**Q:** I've inherited a map of a discretized bath, but nobody wrote down the discretization parameter Λ. Can I get it back from the picture, or do I have to rerun everything?

**A:** You can get it back, along with a second setting you didn't ask about. Your map describes an impurity coupled to a flat metallic band running from $-D$ to $D$, with true coupling strength $\Gamma$. The band has been cut into slices, each $\Lambda$ times closer to zero energy than the last, and each slice has been replaced by a single level carrying the slice's full weight. The shift $z$ slides the cuts. The colour shows how strongly this set of levels acts on the impurity at imaginary frequency $\omega$.

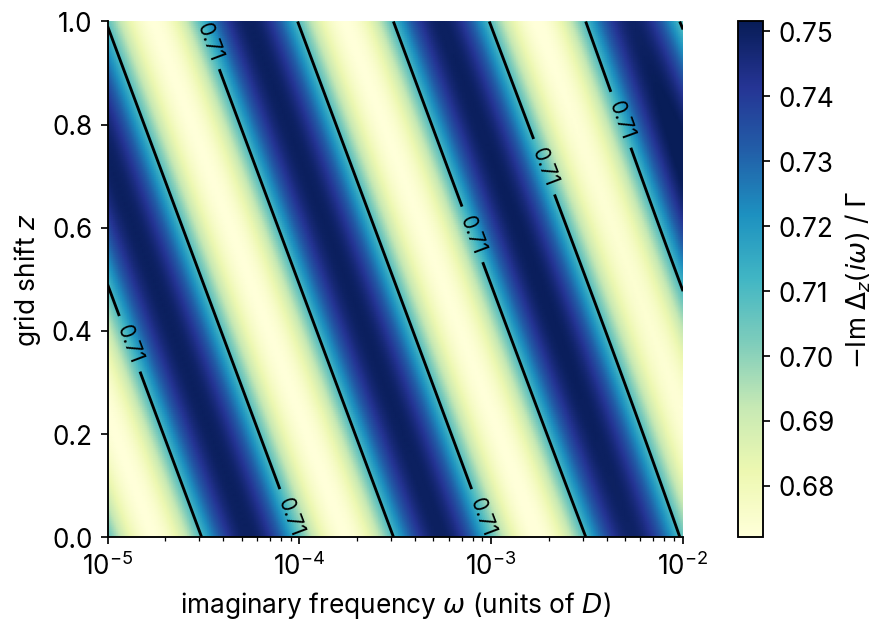

**Why there are stripes**

With energies in units of $D$, a slice runs from $a=\Lambda^{-n-z}$ to $\Lambda a$, where $n$ numbers the slices. Its level sits at $\xi = c\,a$, with $c$ somewhere between 1 and $\Lambda$. Together with its mirror image at $-\xi$, it contributes an amount proportional to

$$\frac{2\omega\xi}{\omega^2+\xi^2}.$$

This is largest at $\omega=\xi$, and on a logarithmic axis it is a symmetric bump. The levels are evenly spaced on that axis, so the bumps add up to a regular ripple. The centre of each dark stripe marks a level energy.

**Step 1: get Λ from the spacing**

Go along the bottom edge from the centre of one dark stripe to the centre of the next. Divide the larger frequency by the smaller. That ratio is $\Lambda$.

If you prefer the black lines, use every second one. The ripple crosses 0.71 once on the way up and once on the way down, so neighbouring lines are only about a factor $\sqrt\Lambda$ apart.

The tilt gives the same number. Raising $z$ by 1 divides these level energies by $\Lambda$, so follow one dark stripe from the bottom edge to the top and see how far left it has moved. On a plot too narrow for that, follow the stripe only up to $z=0.5$: its frequency has then dropped by a factor $\sqrt\Lambda$, so square the ratio you read.

**Step 2: check it with the colours alone**

Now forget the frequency axis. For a flat band and $\omega\ll D$, the ripple's amplitude divided by its mean is very nearly

$$r = 2\,\mathrm{sech}\!\left(\frac{\pi^2}{\ln\Lambda}\right)\approx 4\,e^{-\pi^2/\ln\Lambda}.$$

From the colour bar, the extremes are about 0.67 and 0.75. Half their difference is 0.04 and their mean is 0.71, so $r\approx0.056$. Solving for $\Lambda$:

$$\ln\Lambda \approx \frac{\pi^2}{\ln(4/0.056)} \approx \frac{9.87}{4.27}\approx 2.31,
\qquad \Lambda\approx 10.$$

Your ratio from step 1 should agree.

The ripple depends steeply on $\Lambda$, which helps you here: near $\Lambda=10$, a 20% error in $r$ shifts $\Lambda$ by only about 10%. The same steepness makes the ripple die quickly when the slices get finer. At $\Lambda=4$, $r$ would be only about 0.003, and on this colour scale the stripes would all but vanish.

**Step 3: find out where the levels were placed**

This is the second hidden setting. Two common rules for $c$ are:

- **Midpoint of the slice (Wilson):** $c=(\Lambda+1)/2=5.5$
- **Slice width divided by $\ln\Lambda$ (Campo–Oliveira):** $c=(\Lambda-1)/\ln\Lambda\approx3.9$

At $z=0$ the levels lie at $c\times10^{-n}$. So look at the bottom edge between $10^{-4}$ and $10^{-3}$, find the centre of the dark stripe, and use the small ticks to read its leading digit. The two candidates are far enough apart for your eye to decide.

Then test your choice against the colour bar. Averaged over one ripple, the height at low frequency should be

$$\frac{\Lambda-1}{c\,\ln\Lambda},$$

which is 0.71 for the midpoint rule and 1.00 for the other. No colour on your map comes anywhere near 1, so the levels were put at the midpoints. The stripe position and the overall colour level are separate pieces of evidence, and they have to give the same $c$.

**What to do with the answer**

The original continuous band would give practically 1 over this whole frequency range. Your discretized bath therefore couples about 29% too weakly, even though no slice lost any weight: the midpoint rule puts these levels about 41% too high in energy, and $1/1.41\approx0.71$.

Averaging over $z$ won't repair this. Run your eye up any vertical line: you pass through one full ripple, dark and pale, and the average is still about 0.71. The averaging removes the stripes but keeps the deficit.

So if you want to reuse the setup for low-energy work, you have two options. Either multiply the input $\Gamma$ by $1/0.71\approx1.41$, or keep $\Gamma$ and switch to the second rule for the level energies. Don't do both, or you'll overshoot by that same factor.